\section*{Second-order g-shift of an axial silicon dangling bond}

\subsection*{Statement}

The P$_b$ centre at Si(111)/SiO$_2$ is modelled as one unpaired electron in a real orbital $d$ on a threefold-coordinated silicon atom. The threefold axis $z$ is the interface normal. The orbital has weight $\beta^2$ in the on-site $p_z$ orbital and none in $p_x$ or $p_y$. A filled bonding pair of levels lies at $E_b=E_d-D$ and an empty antibonding pair at $E_a=E_d+U$, with $D,U>0$. Their on-site perpendicular $p$ weights, per level, are $w_b$ and $w_a$. To first order in the spin--orbit constant $\lambda$,
\begin{equation}
g_\parallel=g_e,\qquad
g_\perp=g_e+2\lambda\beta^2\left(\frac{w_b}{D}-\frac{w_a}{U}\right).
\label{eq:g}
\end{equation}

Let these two pairs contain the whole on-site $p_x,p_y$ space, so that $w_a=1-w_b$. Let $A_\parallel,A_\perp$ be the $^{29}$Si hyperfine couplings of the central atom, divided by the sign of the nuclear $g$-factor, and let $T_p$ be the dipolar coupling of a full $p$ orbital in the same convention. Then
\begin{equation}
\beta^2=\frac{A_\parallel-A_\perp}{3T_p},\qquad
G=\frac{g_\perp-g_e}{2\lambda\beta^2},\qquad
w_b=\frac{D(1+GU)}{D+U}.
\label{eq:inv}
\end{equation}

For small independent errors $\sigma_g$ in $g_\perp$, $\sigma_A$ in each coupling and $\sigma_E$ in each of $D$ and $U$, with $\lambda$, $T_p$ and $g_e$ held fixed,
\begin{equation}
\sigma_{\beta^2}=\frac{\sqrt2\,\sigma_A}{3T_p},\qquad
\sigma_G^2=G^2\left[\frac{\sigma_g^2}{(g_\perp-g_e)^2}
+\frac{2\sigma_A^2}{(A_\parallel-A_\perp)^2}\right],
\label{eq:sG}
\end{equation}
\begin{equation}
\sigma_w^2=\frac{D^2U^2\sigma_G^2+\left[(w_bU/D)^2+(w_aD/U)^2\right]\sigma_E^2}{(D+U)^2}.
\label{eq:sw}
\end{equation}

\subsection*{Problem}

The following data are made for the exercise and rounded. Find $\beta^2$, $w_b$ and their errors.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Standard error\\ \hline
$g_\parallel$ & 2.0023 & 0.0001\\
$g_\perp$ & 2.0089 & 0.0001\\
$A_\parallel$ & 437 MHz & 3 MHz\\
$A_\perp$ & 245 MHz & 3 MHz\\
$D=E_d-E_b$ & 2.5 eV & 0.1 eV\\
$U=E_a-E_d$ & 3.0 eV & 0.1 eV
\end{tabular}
\end{center}

Take $g_e=2.00232$ and an assumed $T_p=110$ MHz. The spin--orbit splitting of the $\Gamma$ valence states of silicon is $\Delta_0=0.044$ eV at 300 K (compiled value, Ioffe Institute NSM archive). The model assigns the central atom the constant $\lambda=2\Delta_0/3$ of a valence triplet built from atomic $p$ orbitals.

\subsection*{Solution}

The spin--orbit constant is $\lambda=29.3$ meV. The hyperfine difference gives
\begin{equation}
\beta^2=0.582\pm0.013.
\end{equation}
With $g_\perp-g_e=0.00658$, equation (\ref{eq:inv}) gives $G=0.193$ eV$^{-1}$ and
\begin{equation}
w_b=0.717\pm0.018,\qquad w_a=0.283.
\end{equation}
The given $g_\parallel$ differs from $g_e$ by less than its standard error, in agreement with (\ref{eq:g}). The error of $D$ supplies more than half of $\sigma_w^2$.

The separation $D$ is varied in the plot of $w_b$ from equation (\ref{eq:inv}), drawn for several values of $U$ with $g_\perp$, $g_e$, $A_\parallel$, $A_\perp$, $T_p$ and $\lambda$ held at their values in the problem. The inferred weight rises with $D$, and at a given $D$ it is smaller for larger $U$. The marked point is the solution at $D=2.5$ eV and $U=3.0$ eV.

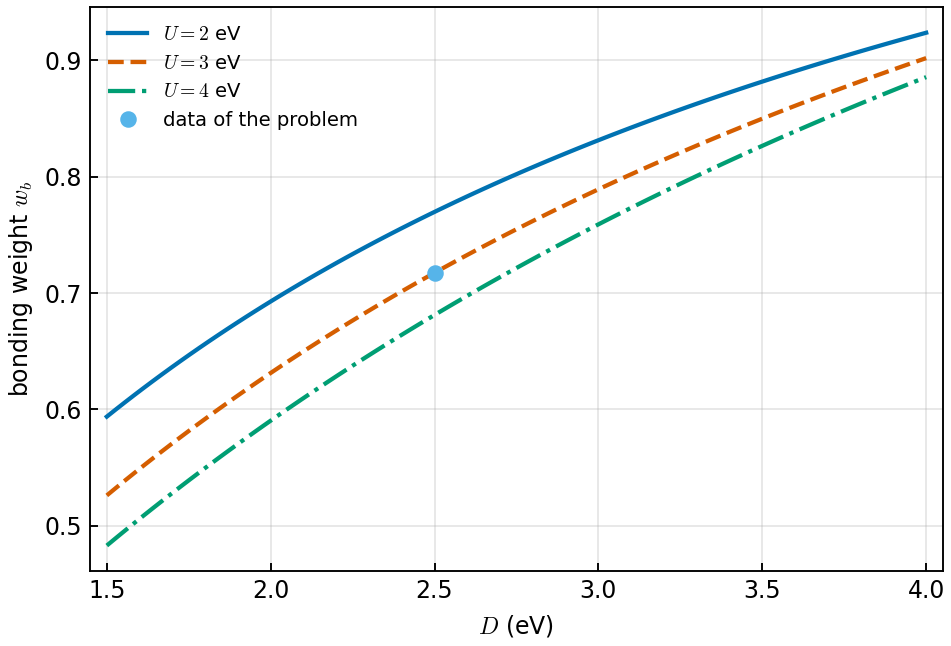

Since $G\propto T_p/\lambda$ and $w_b$ is linear in $G$, a relative change $\eta$ in $T_p/\lambda$ shifts $w_b$ by $GDU\eta/(D+U)=0.263\,\eta$. The inferred weights therefore belong to the model with the stated $T_p$ and $\lambda$.

\subsection*{Proof of the g-shift}

Let $\mathbf l$ and $\mathbf s$ be in units of $\hbar$, and let $\mathbf l$ act on the $p$ shell of the central atom. For independent electrons the perturbation per electron is
\begin{equation}
V=\mu_B\mathbf B\cdot(g_e\mathbf s+\mathbf l)+\lambda\,\mathbf l\cdot\mathbf s .
\end{equation}
The bonding levels are filled with both spins, so their summed energy is the same for both spin states of $d$. The Zeeman splitting of the centre is thus that of the one-electron doublet $d$. A real orbital has $\langle d|\mathbf l|d\rangle=0$, and the spin Zeeman term does not connect different orbitals. The second-order terms linear in both $B_i$ and $\lambda$ give, along a principal axis $i$,
\begin{equation}
g_i-g_e=2\lambda\sum_{n=a,b}\frac{|\langle n|l_i|d\rangle|^2}{E_d-E_n},
\label{eq:sum}
\end{equation}
where the sum includes both members of each pair.

On the central atom $l_zp_z=0$, $l_xp_z=-ip_y$ and $l_yp_z=ip_x$, while $\mathbf l$ annihilates $s$. Hence the numerator vanishes for $i=z$. For $i=x$ or $y$, one member of each pair contributes $\beta^2w_n$. The denominators are $D$ for $n=b$ and $-U$ for $n=a$, which proves (\ref{eq:g}).

For the value of $\lambda$, the operator $\lambda\,\mathbf l\cdot\mathbf s$ has eigenvalues $\lambda/2$ and $-\lambda$ in a $p$ shell. Their separation is $\Delta_0=3\lambda/2$.

\subsection*{Proof of the inversion and errors}

The dipolar tensor of $p_z$ is proportional to the average of $3n_in_j-\delta_{ij}$ over its angular density, where $\mathbf n$ is the unit vector from the nucleus. This average is $4/5$ along $z$ and $-2/5$ across it. The $s$ part adds an isotropic coupling $A_0$, and the $s$--$p_z$ cross term vanishes by parity. With spin density on other atoms and all hyperfine terms of order $\lambda$, including the orbital one, omitted from the coupling,
\begin{equation}
A_\parallel=A_0+2\beta^2T_p,\qquad A_\perp=A_0-\beta^2T_p .
\end{equation}
Subtraction gives $\beta^2$. Setting $w_a=1-w_b$ in (\ref{eq:g}) gives $G=w_b(1/D+1/U)-1/U$, which is solved by (\ref{eq:inv}).

Differentiation of $w_b(G,D,U)$ yields
\begin{equation}
\mathrm dw_b=\frac{1}{D+U}\left(DU\,\mathrm dG+\frac{w_bU}{D}\,\mathrm dD-\frac{w_aD}{U}\,\mathrm dU\right).
\end{equation}
Because $G\propto(g_\perp-g_e)/(A_\parallel-A_\perp)$, its relative error is the difference of the relative errors of numerator and denominator. Adding the variances of the independent data gives (\ref{eq:sG}) and (\ref{eq:sw}).